# Gaussian trial state in the self-consistent harmonic equations

**Conventions.** Repeated indices are summed, $\beta=1/k_BT$, and rigid translations are removed. The trial potential is $V_0=\tfrac12\Phi_{ab}(x_a-R_a)(x_b-R_b)$ with positive $\Phi$. The modes of $\Phi_{ab}/\sqrt{M_aM_b}$ have frequencies $\omega_s$, orthonormal real eigenvectors $e^s$ and occupations $n_s$.

## Statement

The trial free energy $F_0+\langle V-V_0\rangle_0$ is stationary when

$$\langle\partial_aV\rangle_0=0,\qquad \Phi_{ab}=\langle\partial_a\partial_bV\rangle_0,\qquad \Psi_{ab}=\sum_s\frac{\hbar(2n_s+1)}{2\omega_s}\frac{e^s_ae^s_b}{\sqrt{M_aM_b}},$$

where $\Psi$ is the covariance of the displacements.

**Assumption examined:** the trial density matrix is Gaussian, and the free energy stops at the first cumulant of $V-V_0$.

**First correction.** Take one coordinate $u$ of mass $\mu$ with $V=\tfrac12ku^2+\tfrac14gu^4$ and $k,g>0$. Let $\Phi=\mu\omega^2$ be the self-consistent stiffness and $r=1-k/\Phi$ its anharmonic share. To second order in the residual interaction, the static stiffness is

$$K=\Phi(1-\eta),\qquad \eta=\frac{2r^2}{9}\left[3-2\tanh^2\frac{\hbar\omega}{2k_BT}\right].$$

## Where the assumption enters

For a Gaussian density, $\langle V\rangle_0=\exp(\tfrac12\Psi_{cd}\partial_c\partial_d)V(R)$, so that $d\langle V\rangle_0=\langle\partial_aV\rangle_0dR_a+\tfrac12\langle\partial_a\partial_bV\rangle_0d\Psi_{ab}$. With $dF_0=\tfrac12\Psi_{ab}d\Phi_{ab}$ and $\langle V_0\rangle_0=\tfrac12\Phi_{ab}\Psi_{ab}$,

$$d\left(F_0+\langle V-V_0\rangle_0\right)=\langle\partial_aV\rangle_0dR_a+\tfrac12\left(\langle\partial_a\partial_bV\rangle_0-\Phi_{ab}\right)d\Psi_{ab}.$$

Setting both coefficients to zero gives the equations. The averages sum the diagrams in which lines close on their own vertex. Diagrams that link different vertices belong to the higher cumulants and are left out.

## Proof of the correction

For the single coordinate, $R=0$ by symmetry. With $\psi=\langle u^2\rangle_0$ the equations give $\Phi=k+3g\psi$, hence $r=3g\psi/\Phi$. Apart from a constant, the residual interaction is

$$W=V-V_0=\frac g4\left(u^4-6\psi u^2+3\psi^2\right).$$

This is a Wick-ordered quartic: no two of its four lines contract with each other. The trial correlation function in imaginary time, for $0\le\tau\le\beta\hbar$, is

$$G(\tau)=\frac{\hbar}{2\mu\omega}\frac{\cosh[\omega(\tau-\beta\hbar/2)]}{\sinh(\beta\hbar\omega/2)},\qquad \int_0^{\beta\hbar}G\,d\tau=\frac{\hbar}{\Phi}.$$

A weak static force $f$ gives $\langle u\rangle=f/K$, with $1/K=\hbar^{-1}\int_0^{\beta\hbar}\langle u(\tau)u(0)\rangle d\tau$. The first order in $W$ vanishes, because two external lines cannot saturate four. In second order each external $u$ joins a different $W$, and three lines link the two vertices. The weight is $\tfrac1{2!}\cdot2\cdot4^2\cdot3!\,(g/4)^2=6g^2$, so

$$\frac1K=\frac1\Phi+\frac{6g^2}{\hbar\Phi^2}\int_0^{\beta\hbar}G^3d\tau .$$

Inversion to the same order gives $\eta=(6g^2/\hbar\Phi)\int G^3d\tau$. The integral is

$$\int_0^{\beta\hbar}G^3d\tau=\frac1\omega\left(\frac{\hbar}{2\mu\omega}\right)^3\left[\frac23+\frac{2}{\sinh^2(\beta\hbar\omega/2)}\right].$$

Inserting $\psi=(\hbar/2\mu\omega)\coth(\beta\hbar\omega/2)$ and $g=r\Phi/3\psi$ yields the stated $\eta$. $\square$

## Size for the PbTe zone-centre TO mode

The model treats each primitive cell as an independent coordinate $u$ for one TO polarisation. The uniform mode then has the frequency and static stiffness of one cell.

The Lyddane–Sachs–Teller relation for one undamped polar mode in a cubic crystal, $\omega_{TO}=\omega_{LO}\sqrt{\varepsilon_\infty/\varepsilon_s}$, fixes the frequency at 300 K. Compiled values are $\omega_{LO}/2\pi c=$ 110 cm⁻¹ and $\varepsilon_s=$ 450 (both at 300 K, Rakita 2019), and $\varepsilon_\infty=$ 32.8 (Pishtshev 2010, temperature not stated, taken to hold here). They give 29.7 cm⁻¹, which is identified with the self-consistent $\omega$.

The bare frequency $\omega_0=\sqrt{k/\mu}$ is assumed to be 20 cm⁻¹. With $y=\omega/\omega_0$ the self-consistent equation reads

$$y^2=1+\frac by\coth\frac{\hbar\omega_0y}{2k_BT},\qquad b=\frac{3\hbar g}{2\mu^2\omega_0^3}.$$

The frequency at 300 K fixes $b=$ 0.127, which is then held constant. The mass drops out, since $r=1-1/y^2$.

As a check, the last column gives $1-K/\Phi$ to all orders in the classical limit at the same $r$. There $K/\Phi=1/\langle z^2\rangle$, with $z=u/\sqrt\psi$ and weight $\exp[-(1-r)z^2/2-rz^4/12]$.

| $T$ (K) | $\omega/2\pi c$ (cm⁻¹) | $r$ | $\eta$ (%) | all orders, classical (%) |
|---|---|---|---|---|
| 100 | 25.1 | 0.363 | 8.59 | 3.87 |
| 300 | 29.7 | 0.546 | 19.8 | 6.87 |
| 800 | 35.8 | 0.688 | 31.5 | 9.28 |

At 100 K the $\tanh^2$ term lowers $\eta$ by 2.1 % of its classical value.

The reduction $1-K/\Phi$ of the static stiffness is plotted against $r$ in the classical limit, to second order, where it equals $2r^2/3$, and to all orders. Vertical lines mark the values of $r$ at the three temperatures of the table. The curves meet as $r\to0$, but the second order rises much faster and lies far above the full result at all three marks.

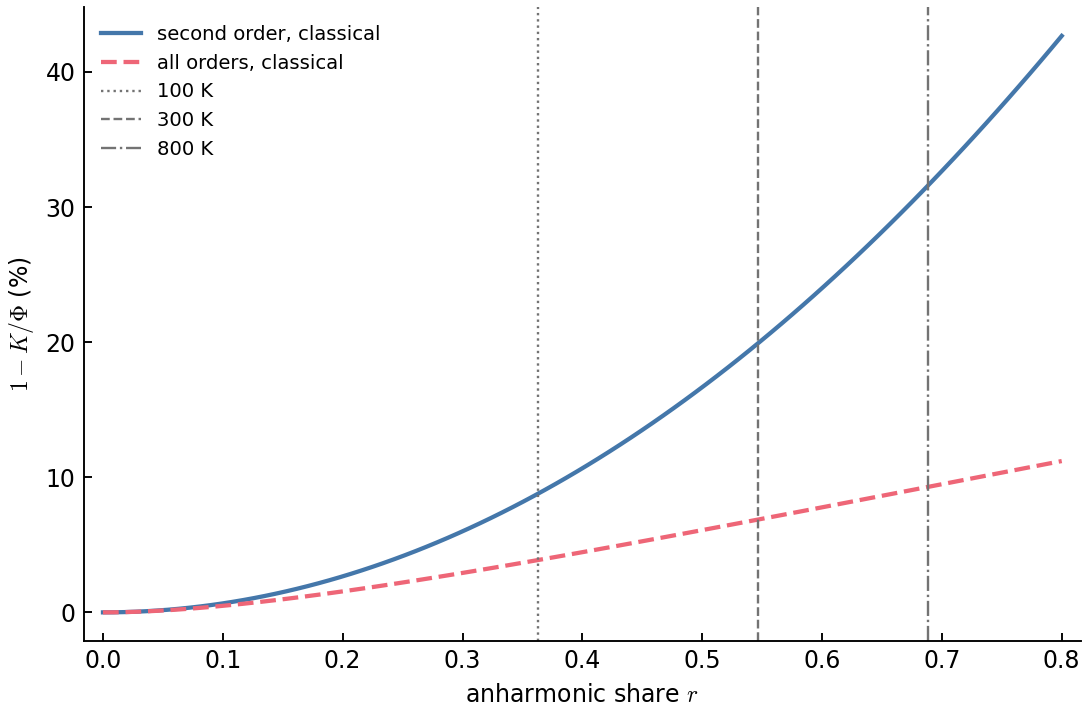

In this model the Gaussian state makes the mode too stiff at all three temperatures, and the error grows with temperature. The first correction has the right sign but is more than twice the all-orders classical value in each row. It therefore signals the error without measuring it: at these values of $r$ the higher orders in $W$ cancel more than half of the second. These percentages belong to the model with its assumed $\omega_0$, not to PbTe itself.